\section*{Peak bending stress of a strip folded between parallel plates}

I seek the largest longitudinal bending stress in a thin elastic strip folded into a U between two parallel plates. With $h$ the strip thickness, $D$ the separation of the two flat portions of its neutral plane, and $E'$ the modulus defined below, the result will be
\begin{equation}
\sigma_{\max}=C\,\frac{E'h}{D},\qquad
C=\int_0^{\pi/2}\sqrt{\cos t}\,dt\approx 1.198.
\label{eq:claim}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The strip is homogeneous, of uniform thickness, and flat and stress-free when unloaded. It bends cylindrically, so every section along its width has the same shape.
\item Rotations may be large, but strains are small. Normals to the midplane stay straight and normal to it, and the midplane is treated as inextensible when I compute the shape.
\item Longitudinal stress and strain obey $\sigma=E'\varepsilon$, with the same $E'$ in tension and compression.
\item The plates are rigid, parallel, frictionless and free of adhesion. The weight of the strip is set to zero.
\item The ends of the strip are free. Beyond each lift-off line, where the curved part begins, a straight tail lies flat against its plate.
\end{enumerate}

For an isotropic strip with Young's modulus $E$ and Poisson ratio $\nu$, I can express $E'$ explicitly when strain along the width is suppressed and stress through the thickness is zero. Writing $\sigma_w$ for the stress along the width, Hooke's law gives
\begin{equation}
0=\frac{\sigma_w-\nu\sigma}{E},\qquad
\varepsilon=\frac{\sigma-\nu\sigma_w}{E}.
\end{equation}
The first relation gives $\sigma_w=\nu\sigma$. Inserting this into the second gives $\sigma=E\varepsilon/(1-\nu^2)$, hence $E'=E/(1-\nu^2)$.

I measure $s$ along the midplane from the lower lift-off line. The $x$ axis points along the plates towards the fold, and the $y$ axis points from the lower plate to the upper one. The tangent makes an angle $\theta(s)$ with the $x$ axis, so
\begin{equation}
\frac{dx}{ds}=\cos\theta,\qquad \frac{dy}{ds}=\sin\theta,\qquad
\kappa=\frac{d\theta}{ds}.
\label{eq:geometry}
\end{equation}
The angle runs from $0$ at the lower lift-off line to $\pi$ at the upper one. All forces and moments below are per unit width.

If the facing surfaces of the plates are a distance $g$ apart, each flat midplane lies $h/2$ from its plate. Therefore
\begin{equation}
D=g-h.
\label{eq:gap}
\end{equation}

\subsection*{From curvature to stress and moment}

Let $z$ be the distance from the midplane towards the convex side. A midplane element of length $ds$ turns through $\kappa\,ds$, so the parallel fibre at $z$ has length $(1+\kappa z)\,ds$. Its bending strain and stress are
\begin{equation}
\varepsilon=\kappa z,\qquad \sigma=E'\kappa z.
\label{eq:strain}
\end{equation}
The integral of this stress over the thickness vanishes, which makes the midplane the neutral plane of the bending part. The corresponding moment is
\begin{equation}
M=\int_{-h/2}^{h/2}E'\kappa z^2\,dz=B\kappa,\qquad
B=\frac{E'h^3}{12}.
\label{eq:stiffness}
\end{equation}
At the convex surface, $z=h/2$, the stress is $E'h\kappa/2$. The problem is now to find the largest curvature in terms of $D$.

\subsection*{What the plates do to the strip}

I first look at a tail. It is straight, so $\kappa=0$ and, by (\ref{eq:stiffness}), $M=0$ throughout it. Moment balance of a short element makes the transverse force equal in magnitude to $dM/ds$, which is zero. Transverse force balance then makes the distributed contact pressure zero as well. The net normal force from the plate therefore acts at the lift-off line.

The free end carries no longitudinal force, and a frictionless plate adds none. The longitudinal force in the tail is thus zero. At the lift-off line the lower plate supplies a force $F$ in the positive $y$ direction, but no couple. The moment is continuous there, which gives the two starting conditions
\begin{equation}
\theta(0)=0,\qquad \kappa(0)=0.
\label{eq:start}
\end{equation}

\subsection*{Equilibrium of the curved part}

I cut the strip at $s$ and consider the piece containing the lower tail. The plate force $F$ acts at $x=0$, while the cut is at $x(s)$. About the cut, this force has counterclockwise moment $-Fx$. The material ahead of the cut must supply the opposite moment $M=Fx$, so
\begin{equation}
B\kappa=Fx.
\label{eq:moment}
\end{equation}
Differentiating with respect to $s$ and using (\ref{eq:geometry}) gives
\begin{equation}
B\frac{d^2\theta}{ds^2}=F\cos\theta.
\label{eq:elastica}
\end{equation}
I multiply by $d\theta/ds$. Both sides become total derivatives:
\begin{equation}
\frac{d}{ds}\left[\frac B2\left(\frac{d\theta}{ds}\right)^2\right]
=\frac{d}{ds}\left(F\sin\theta\right).
\end{equation}
Integrating from the lift-off line, where both bracketed quantities vanish by (\ref{eq:start}), yields
\begin{equation}
\frac B2\kappa^2=F\sin\theta.
\label{eq:firstintegral}
\end{equation}
Equation (\ref{eq:elastica}) makes $d\kappa/ds=F/B>0$ at the start, so the strip enters the fold with positive curvature. Since $\sin\theta>0$ for $0<\theta<\pi$, the curvature does not change sign inside the fold. I take the positive root:
\begin{equation}
\kappa(\theta)=\kappa_m\sqrt{\sin\theta},\qquad
\kappa_m=\sqrt{\frac{2F}{B}}.
\label{eq:curvature}
\end{equation}
The largest curvature is $\kappa_m$, reached at $\theta=\pi/2$, the apex of the U.

The upper end is consistent with the same conditions. At $\theta=\pi$, (\ref{eq:curvature}) gives $\kappa=0$, and (\ref{eq:moment}) then gives $x=0$. The two lift-off lines lie opposite each other, so the equal and opposite plate forces exert no net couple on the strip.

\subsection*{The plate separation fixes the curvature}

The force $F$ is not prescribed; the separation $D$ is. Because $\kappa>0$ inside the fold, I can use $\theta$ as the integration variable, with $ds=d\theta/\kappa$. The rise of the midplane from one plate to the other is
\begin{equation}
D=\int_0^\pi\frac{\sin\theta}{\kappa(\theta)}\,d\theta
=\frac1{\kappa_m}\int_0^\pi\sqrt{\sin\theta}\,d\theta.
\end{equation}
The integrand is symmetric about $\theta=\pi/2$. Substituting $t=\pi/2-\theta$ on the lower half gives
\begin{equation}
D=\frac{2}{\kappa_m}\int_0^{\pi/2}\sqrt{\cos t}\,dt
=\frac{2C}{\kappa_m},
\qquad\hbox{so}\qquad
\kappa_m=\frac{2C}{D}.
\label{eq:kappamax}
\end{equation}

To evaluate $C$, I return to the sine form and set $u=\sin^2\theta$. On $0<\theta<\pi/2$,
\begin{equation}
d\theta=\frac{du}{2u^{1/2}(1-u)^{1/2}},
\end{equation}
and the integral becomes a beta function:
\begin{equation}
C=\frac12\int_0^1u^{-1/4}(1-u)^{-1/2}\,du
=\frac{\sqrt\pi\,\Gamma(3/4)}{2\,\Gamma(5/4)}
\approx 1.19814.
\end{equation}

The peak bending stress follows from (\ref{eq:strain}) at $z=h/2$ and $\kappa=\kappa_m$:
\begin{equation}
\sigma_{\max}=\frac{E'h}{2}\kappa_m
=\frac{E'h}{2}\,\frac{2C}{D}
=C\,\frac{E'h}{D}.
\label{eq:result}
\end{equation}
This is (\ref{eq:claim}). It is tensile on the convex surface; the bending stress on the concave surface has the same magnitude and is compressive.

\subsection*{Axial force and required length}

The plate force also produces an axial stress, which I keep separate from the bending stress. The material ahead of a cut exerts the force $-F$ along $y$ on the piece behind it. Its tangential component is $-F\sin\theta$, a compression. From (\ref{eq:curvature}) and (\ref{eq:kappamax}),
\begin{equation}
F=\frac{B\kappa_m^2}{2}=\frac{2BC^2}{D^2}.
\label{eq:force}
\end{equation}
At the apex, the ratio of axial to bending stress magnitudes is
\begin{equation}
\rho=\frac{F/h}{\sigma_{\max}}
=\frac{E'h^2\kappa_m^2/24}{E'h\kappa_m/2}
=\frac{h\kappa_m}{12}=\frac{Ch}{6D}.
\label{eq:ratio}
\end{equation}
Adding the axial stress gives a convex-surface tension $\sigma_{\max}(1-\rho)$ and a concave-surface compression of magnitude $\sigma_{\max}(1+\rho)$ at the apex. The ratio $\rho$ tends to zero as $h/D\to0$, so (\ref{eq:result}) is the leading surface stress in the thin-strip limit.

The flat-tail premise requires a strip longer than its curved part. The curved length is
\begin{equation}
S=\int_0^\pi\frac{d\theta}{\kappa}
=\frac{2K}{\kappa_m}=\frac{DK}{C},\qquad
K=\int_0^{\pi/2}\frac{d\theta}{\sqrt{\sin\theta}}.
\end{equation}
The substitution $u=\sin^2\theta$ now gives
\begin{equation}
K=\frac{\sqrt\pi\,\Gamma(1/4)}{2\,\Gamma(3/4)}.
\end{equation}
Multiplying by $C$ and using $\Gamma(5/4)=\Gamma(1/4)/4$, I obtain $CK=\pi$. Hence
\begin{equation}
S=\frac{\pi D}{C^2}.
\label{eq:length}
\end{equation}
A strip of total length $L>S$, placed symmetrically, has two tails of length $(L-S)/2$.

\subsection*{Numerical illustration}

I model a GaAs solar-cell strip as a homogeneous strip of thickness $h=30\,\mu\mathrm{m}$, with an assumed modulus $E'=100\,\mathrm{GPa}$. The strip is $60\,\mathrm{mm}$ long, and the facing plate surfaces are $g=15\,\mathrm{mm}$ apart. Equation (\ref{eq:gap}) gives
\begin{equation}
D=14.97\,\mathrm{mm}.
\end{equation}
By (\ref{eq:length}), the curved part is $32.8\,\mathrm{mm}$ long. This is less than $L$, leaving $13.6\,\mathrm{mm}$ for each tail, as the premises require.

The smallest radius of curvature is $1/\kappa_m=D/(2C)=6.25\,\mathrm{mm}$. The peak bending strain is $Ch/D=0.240$ percent, and (\ref{eq:ratio}) gives an axial-to-bending stress ratio of $0.040$ percent. Finally, (\ref{eq:result}) gives
\begin{equation}
\sigma_{\max}=C\,\frac{E'h}{D}
=240\,\mathrm{MPa}.
\end{equation}
This stress belongs to the homogeneous model with the assumed $E'$. At fixed $E'$ and $h$, halving $D$ doubles it.

How is the bending stress distributed along the fold, and how does it compare with that of a semicircular bend? The figure shows the convex-surface stress $E'h\kappa/2$ against $s/S$ for $h=30\,\mu\mathrm{m}$, $E'=100\,\mathrm{GPa}$ and $D=14.97\,\mathrm{mm}$, together with the constant value for a semicircle of diameter $D$, whose curvature is $2/D$. The stress in the folded strip rises from zero at each lift-off line to its peak at the apex, and exceeds the semicircle's value only in the middle part of the fold.

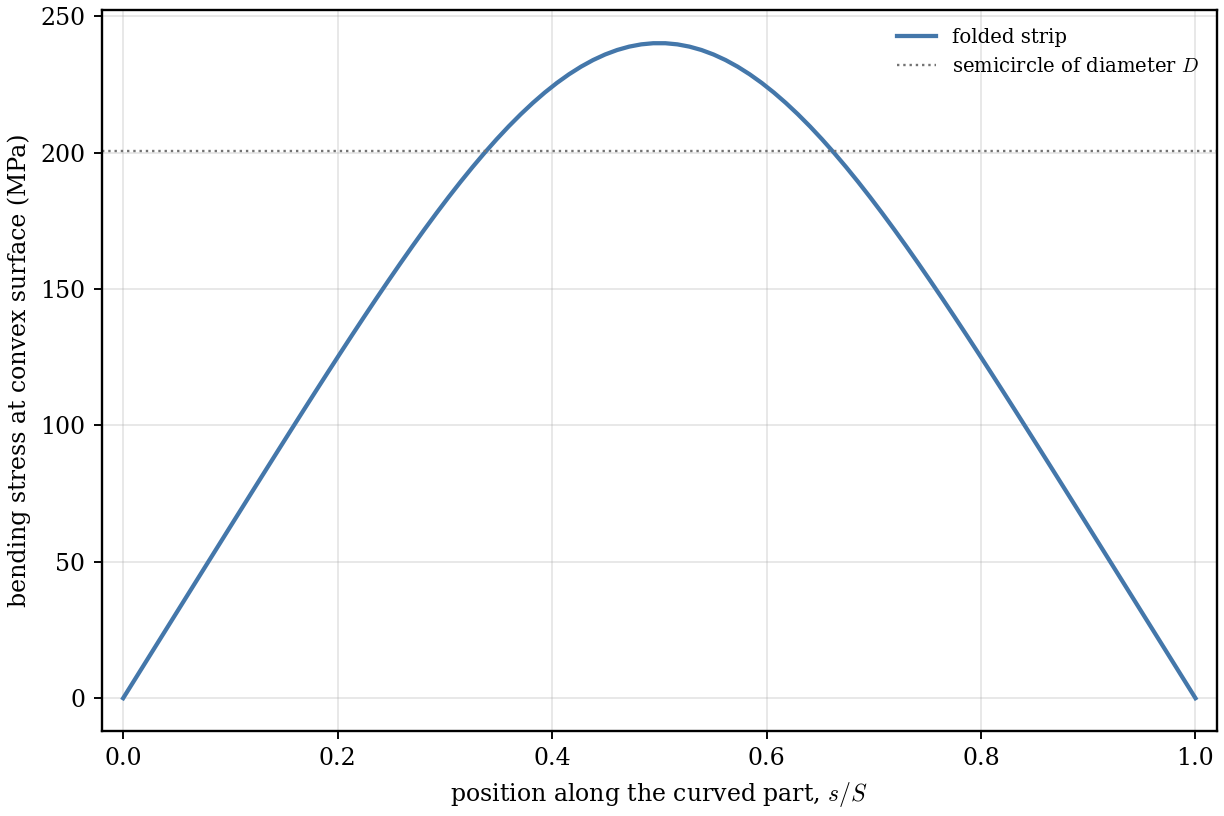

